# Appendix A. Infinite well in a uniform field: level condition and Stark limits

## A.1 Premises and scales

A nonrelativistic particle of constant mass $m$ moves along $x$ between impenetrable walls at $x=\pm L/2$. Between the walls its potential energy is $Fx$, with constant $F>0$. The force $-F$ thus points toward the left wall, and the zero of energy is the potential energy at the centre of the well. For an electron of charge $-e$ in an electric field $\mathcal E$ directed along $+x$, $F=e\mathcal E$. The stationary states obey

$$
-\frac{\hbar^2}{2m}\frac{d^2\psi}{dx^2}+Fx\,\psi=E\psi,\qquad \psi(\pm L/2)=0. \tag{A1}
$$

This is a regular Sturm–Liouville problem with separated boundary conditions, so its eigenvalues are real, discrete and nondegenerate. We order them as $E_1<E_2<\dots$. At zero field they are

$$
E_n^{(0)}=n^2\pi^2E_L,\qquad E_L=\frac{\hbar^2}{2mL^2},
$$

and the Stark shift is defined as $\Delta E_n=E_n-E_n^{(0)}$.

The field supplies a second length $\ell$ and a second energy $\varepsilon$. They are fixed by equating the kinetic energy scale $\hbar^2/(2m\ell^2)$ to the potential drop $F\ell$:

$$
\ell=\left(\frac{\hbar^2}{2mF}\right)^{1/3},\qquad \varepsilon=F\ell=\left(\frac{\hbar^2F^2}{2m}\right)^{1/3}. \tag{A2}
$$

The two sets of scales are related through one dimensionless parameter, which we write as either $\lambda$ or $f$:

$$
\lambda=\frac{L}{\ell},\qquad f=\frac{FL}{E_L}=\frac{2mFL^3}{\hbar^2}=\lambda^3,\qquad \varepsilon=\lambda^2E_L. \tag{A3}
$$

## A.2 The level condition

Introduce the variable $s=(Fx-E)/\varepsilon$, which measures the distance from the classical turning point $x=E/F$ in units of $\ell$. Since $d/dx=\ell^{-1}\,d/ds$, the kinetic term in (A1) becomes $-\varepsilon\,d^2\psi/ds^2$, while $(Fx-E)\psi=\varepsilon s\psi$. Division by $\varepsilon$ gives Airy's equation,

$$
\frac{d^2\psi}{ds^2}=s\psi .
$$

Its standard solutions $\mathrm{Ai}$ and $\mathrm{Bi}$ have the Wronskian

$$
\mathrm{Ai}(s)\,\mathrm{Bi}'(s)-\mathrm{Ai}'(s)\,\mathrm{Bi}(s)=\frac1\pi , \tag{A4}
$$

where a prime denotes the derivative with respect to the argument. They are therefore independent, and the general solution is $\psi=c_1\mathrm{Ai}(s)+c_2\mathrm{Bi}(s)$. Both functions are finite on a finite interval, so both are kept. The walls lie at

$$
s_\pm=\frac{\pm FL/2-E}{\varepsilon},\qquad s_+-s_-=\lambda , \tag{A5}
$$

and the boundary conditions read

$$
c_1\mathrm{Ai}(s_-)+c_2\mathrm{Bi}(s_-)=0,\qquad c_1\mathrm{Ai}(s_+)+c_2\mathrm{Bi}(s_+)=0 .
$$

This homogeneous pair has a nonzero solution if and only if its determinant vanishes:

$$
\boxed{\mathrm{Ai}(s_-)\,\mathrm{Bi}(s_+)-\mathrm{Ai}(s_+)\,\mathrm{Bi}(s_-)=0 .} \tag{A6}
$$

The roots of (A6) in $E$ are thus the eigenvalues of (A1), for any $F>0$ and any $L$.

The eigenfunction belonging to a root is proportional to

$$
w(s)=\mathrm{Bi}(s_-)\,\mathrm{Ai}(s)-\mathrm{Ai}(s_-)\,\mathrm{Bi}(s),
$$

which vanishes at $s_-$ by construction and at $s_+$ by (A6). Equation (A4) gives $w'(s_-)=-1/\pi$, so $w$ is not identically zero. Condition (A6) states that the vector $(\mathrm{Ai}(s_-),\mathrm{Bi}(s_-))$ is a multiple $\rho$ of the nonzero vector $(\mathrm{Ai}(s_+),\mathrm{Bi}(s_+))$, and (A4) then gives $w'(s_+)=-\rho/\pi$. By Airy's equation the derivative of $sw^2-w'^2$ is $w^2$. Hence

$$
\int_{s_-}^{s_+}w^2\,ds=w'(s_-)^2-w'(s_+)^2=\frac{1-\rho^2}{\pi^2},
$$

and with $dx=\ell\,ds$ the normalised eigenfunction is

$$
\psi(x)=\frac{\pi\,w(s)}{\sqrt{\ell\,(1-\rho^2)}} . \tag{A7}
$$

## A.3 Bounds that locate the roots

Three bounds follow from the min–max principle. First, the potential energy lies between $-FL/2$ and $FL/2$. Replacing it by either constant bounds every level:

$$
E_n^{(0)}-\frac{FL}{2}\le E_n\le E_n^{(0)}+\frac{FL}{2}. \tag{A8}
$$

Second, the zero-field ground state has an even probability density, so the mean of $Fx$ in it vanishes. Using it as a trial function gives

$$
E_1\le E_1^{(0)} . \tag{A9}
$$

Third, moving the right wall to infinity enlarges the space of trial functions and cannot raise any level. On the resulting half-line $\mathrm{Bi}$ is excluded because it grows without bound, and the left wall requires $\mathrm{Ai}(s_-)=0$. The zeros of $\mathrm{Ai}$ are negative, and we order them as $0>a_1>a_2>\dots$. Setting $s_-=a_n$ in (A5) gives the levels of this triangular well, and therefore

$$
E_n\ge-\frac{FL}{2}+\varepsilon|a_n| . \tag{A10}
$$

The first two zeros have the magnitudes $|a_1|$ = 2.3381 and $|a_2|$ = 4.0879.

## A.4 Weak field

### Form of the expansion

Put $u=x/L+1/2$, $y=u-1/2$ and $\eta=E/E_L$, and write $\phi(u)$ for the wave function. Equation (A1) becomes

$$
-\phi''+f\,y\,\phi=\eta\,\phi,\qquad \phi(0)=\phi(1)=0 . \tag{A11}
$$

At $f=0$ the normalised solution is $\phi_0=\sqrt2\,\sin ku$, with $k=n\pi$ and $\eta=k^2$.

By Kato's theorem on bounded perturbations of a self-adjoint operator, the perturbation series of an isolated simple eigenvalue converges when the norm of the perturbation is less than half the distance $d_n$ to the nearest other eigenvalue. Here the norm is $|f|/2$, so a sufficient condition is

$$
|f|<d_n,\qquad d_1=3\pi^2,\qquad d_n=(2n-1)\pi^2\quad(n\ge2). \tag{A12}
$$

The reflection $u\to1-u$ maps (A11) onto the same problem with $f$ replaced by $-f$. Each ordered eigenvalue is consequently an even function of $f$, and the expansions take the form

$$
\eta=k^2+\eta^{(2)}f^2+O(f^4),\qquad \phi=\phi_0+f\phi_1+f^2\phi_2+\dots
$$

Collecting the first and second powers of $f$ in (A11) gives

$$
\phi_1''+k^2\phi_1=y\,\phi_0,\qquad \phi_2''+k^2\phi_2=y\,\phi_1-\eta^{(2)}\phi_0 , \tag{A13}
$$

with $\phi_1$ and $\phi_2$ vanishing at both walls. Multiply the second equation by $\phi_0$ and integrate over the well. Two integrations by parts turn the left side into the integral of $\phi_2(\phi_0''+k^2\phi_0)$, which is zero. What remains is

$$
\eta^{(2)}=\int_0^1\phi_0\,y\,\phi_1\,du . \tag{A14}
$$

### The first-order wave function

Insert $\phi_1=\sqrt2\,[A(u)\sin ku+B(u)\cos ku]$ into the first equation of (A13). The equation is satisfied if the coefficients of the sine and the cosine match separately:

$$
A''-2kB'=y,\qquad B''+2kA'=0 .
$$

Take $A$ linear in $u$. The first relation then gives $B'=-y/(2k)$, and the boundary condition $B(0)=0$ fixes $B=u(1-u)/(4k)$. The second relation gives $A'=1/(4k^2)$, which is met by $A=y/(4k^2)$. Thus

$$
\phi_1=\sqrt2\left[\frac{y\sin ku}{4k^2}+\frac{u(1-u)\cos ku}{4k}\right]. \tag{A15}
$$

This function also vanishes at $u=1$, because $\sin k=0$. A constant added to $A$ would add a multiple of $\phi_0$ to $\phi_1$. That would leave (A14) unchanged, since $y\phi_0^2$ is odd about the centre of the well.

### The second-order energy

Substitution of (A15) into (A14) gives

$$
\eta^{(2)}=\frac{J_1}{4k^2}+\frac{J_2}{4k},\qquad J_1=\int_0^1 2y^2\sin^2ku\,du,\qquad J_2=\int_0^1 p(u)\sin2ku\,du ,
$$

where $p=y\,u(1-u)$. In $J_1$ use $2\sin^2ku=1-\cos2ku$ and integrate the cosine term by parts twice. With $\sin2k=0$ and $\cos2k=1$,

$$
J_1=\frac1{12}-\left[\frac{2y\cos2ku}{(2k)^2}\right]_0^1=\frac1{12}-\frac1{2k^2}.
$$

The cubic $p$ vanishes at both ends and has $p''=-6y$. Three integrations by parts therefore leave a single boundary term:

$$
J_2=\left[\frac{p''\cos2ku}{(2k)^3}\right]_0^1=-\frac{3}{4k^3}.
$$

Adding the contributions,

$$
\eta^{(2)}=\frac1{48k^2}-\frac1{8k^4}-\frac3{16k^4}=\frac1{48k^2}\left(1-\frac{15}{k^2}\right).
$$

Units are restored with $E_Lf^2=2mF^2L^4/\hbar^2$ and $k=n\pi$:

$$
\boxed{\Delta E_n=\frac{mF^2L^4}{24\pi^2n^2\hbar^2}\left(1-\frac{15}{n^2\pi^2}\right)+E_L\,O(f^4).} \tag{A16}
$$

Because $\pi^2<15<4\pi^2$, the quadratic shift is negative for $n=1$ and positive for every $n\ge2$. The negative sign for the ground state agrees with the bound (A9). At fixed $F$ the quadratic shift of each level is proportional to the mass and to the fourth power of the width.

## A.5 Strong field

Now let $\lambda\to\infty$ at fixed $n$. Measure the energy from the bottom of the potential at the left wall, in units of $\varepsilon$:

$$
z=\frac{E+FL/2}{\varepsilon},\qquad s_-=-z,\qquad s_+=\lambda-z .
$$

For $z<\lambda$ the value $\mathrm{Bi}(s_+)$ is positive, and (A6) may be divided by it:

$$
\mathrm{Ai}(-z)=\mathrm{Bi}(-z)\,R(\lambda-z),\qquad R(t)=\frac{\mathrm{Ai}(t)}{\mathrm{Bi}(t)} . \tag{A17}
$$

For $t\to+\infty$ the Airy functions have the asymptotic forms

$$
\mathrm{Ai}(t)\sim\frac{\exp(-\tfrac23t^{3/2})}{2\sqrt\pi\,t^{1/4}},\qquad \mathrm{Bi}(t)\sim\frac{\exp(\tfrac23t^{3/2})}{\sqrt\pi\,t^{1/4}},
$$

so that $R(t)\sim\tfrac12\exp(-\tfrac43t^{3/2})$. By (A4), $R'=-1/(\pi\,\mathrm{Bi}^2)$ also tends to zero. On any bounded interval of $z$, the right side of (A17) and its derivative therefore vanish uniformly as $\lambda\to\infty$.

The zeros of $\mathrm{Ai}$ are simple, since (A4) forbids $\mathrm{Ai}$ and $\mathrm{Ai}'$ to vanish together. For sufficiently large $\lambda$, (A17) thus has one root near each $|a_j|$ inside such an interval and no others there. By (A10) there is no root below $|a_1|$. Counting the roots upward shows that the $n$th root $z_n$ tends to $|a_n|$:

$$
\boxed{E_n=-\frac{FL}{2}+\varepsilon\,\bigl(|a_n|+\delta_n\bigr),\qquad \delta_n\to0\quad\text{as }L/\ell\to\infty .} \tag{A18}
$$

To find the remainder, insert $z=|a_n|+\delta_n$ into (A17). To leading order the left side is $-\delta_n\mathrm{Ai}'(a_n)$. On the right, (A4) at a zero of $\mathrm{Ai}$ gives $\mathrm{Bi}(a_n)=-1/[\pi\,\mathrm{Ai}'(a_n)]$. It follows that $\delta_n$ is exponentially small. Then $\delta_n\sqrt\lambda\to0$, so $\delta_n$ can be dropped from the argument of $R$ at leading order, and

$$
\delta_n\sim\frac{R(\lambda-|a_n|)}{\pi\,\mathrm{Ai}'(a_n)^2}\sim\frac{\exp\!\left[-\tfrac43(\lambda-|a_n|)^{3/2}\right]}{2\pi\,\mathrm{Ai}'(a_n)^2}. \tag{A19}
$$

The remainder is positive, in agreement with (A10). The large quantity in this expansion is $\lambda-|a_n|$, the distance from the turning point of the triangular-well level to the right wall in units of $\ell$. For level $n$ the strong-field premise is therefore $L-\ell|a_n|\gg\ell$.

At fixed $L$ the term $-FL/2$ in (A18) is linear in $F$, whereas $\varepsilon$ grows as $F^{2/3}$. Every shift is thus negative at sufficiently large $F$. Each level with $n\ge2$ first rises according to (A16) and later falls below its zero-field value.

## A.6 Illustration: a silicon-on-insulator film under back bias

Consider a silicon film of thickness $L$ = 5 nm between a front oxide of thickness $t_f$ = 1 nm and a buried oxide of thickness $t_b$ = 20 nm, each backed by a planar gate. The model treats the oxides as impenetrable walls and takes the film, the oxides and their interfaces to be free of charge. An electron occupies one parabolic band with a principal axis normal to the film and an assumed mass $m$ = 0.9 $m_e$ along that axis. The in-plane motion then separates, and the $E_n$ are subband edges measured from the band edge at the centre of the film.

Both oxides have an assumed relative permittivity $\kappa_{\rm ox}$ = 4. For the film we take the static dielectric constant of bulk silicon, $\kappa_{\rm Si}$ = 11.7 (compiled value, Ioffe Institute). The energies below are those of this model.

Let $x$ point from the buried oxide to the front oxide, and let $V_b>0$ be the voltage of the back gate relative to the front gate, counted from the zero-field condition. The electron is then pulled toward the buried oxide. Continuity of the displacement field gives $\kappa_{\rm ox}\mathcal E_{\rm ox}=\kappa_{\rm Si}\mathcal E$, and the voltage drops add to $V_b=\mathcal EL+\mathcal E_{\rm ox}(t_f+t_b)$. Hence

$$
F=\frac{eV_b}{D},\qquad D=L+\frac{\kappa_{\rm Si}}{\kappa_{\rm ox}}(t_f+t_b). \tag{A20}
$$

These parameters give $D$ = 66.4 nm, $E_L$ = 1.69 meV and $E_1^{(0)}$ = 16.7 meV.

By (A9) and (A10), the ground-state root lies in the interval $|a_1|\le z\le(\pi^2+f/2)/\lambda^2$. At each bias in the table the upper end is below $|a_2|$, so the interval contains no other root. The last three columns give $\Delta E_1$ from the root of (A6), from the quadratic term of (A16), and from (A18) with $\delta_1=0$.

| $V_b$ (V) | $f$ | $L/\ell$ | Root of (A6) (meV) | Weak field (meV) | Strong field (meV) |
|---|---|---|---|---|---|
| 0.2 | 8.89 | 2.07 | −0.1466 | −0.1469 | −7.249 |
| 0.5 | 22.2 | 2.81 | −0.9089 | −0.9179 | −4.233 |
| 1 | 44.5 | 3.54 | −3.537 | −3.672 | −4.666 |
| 2 | 88.9 | 4.46 | −12.95 | −14.69 | −13.12 |
| 5 | 222 | 6.06 | −59.62 | −91.79 | −59.62 |

The first two rows satisfy the convergence condition (A12). In them the quadratic term differs from the shift given by (A6) by 0.16% and 0.99%, respectively. At 0.2 V the second subband moves upward: the root of (A6) within the bounds (A8) gives $\Delta E_2$ = 0.0436 meV, and (A16) gives 0.0438 meV.

The strong-field column lies below the root in every row, as (A10) requires. At 5 V, where $\ell$ = 0.825 nm and $\varepsilon$ = 62.1 meV, the difference is 0.00137 meV, and the last expression in (A19) gives $\varepsilon\delta_1$ = 0.00141 meV. At this bias the front wall thus contributes less than one thousandth of the shift, and to that accuracy the lowest subband is the ground level of a triangular well at the buried oxide.

The root of (A6) is compared with the weak-field and strong-field forms of $\Delta E_1$ in the figure, as a function of $V_b$ at fixed $L$ = 5 nm, $m$ = 0.9 $m_e$ and $D$ = 66.4 nm. The quadratic term follows the root closely up to the vertical line at 0.67 V, where the sufficient condition (A12) ends, and increasingly overestimates the magnitude of the shift at higher bias. The triangular-well result fails at low bias but approaches the root from below, and at 2 V it is already the better approximation.

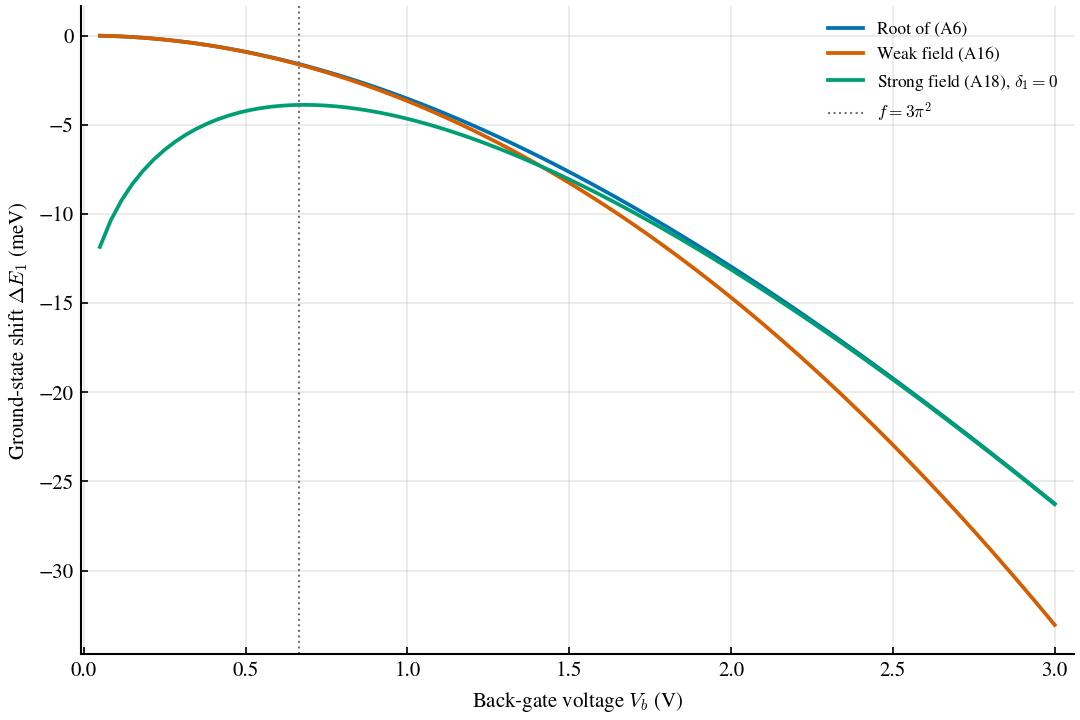

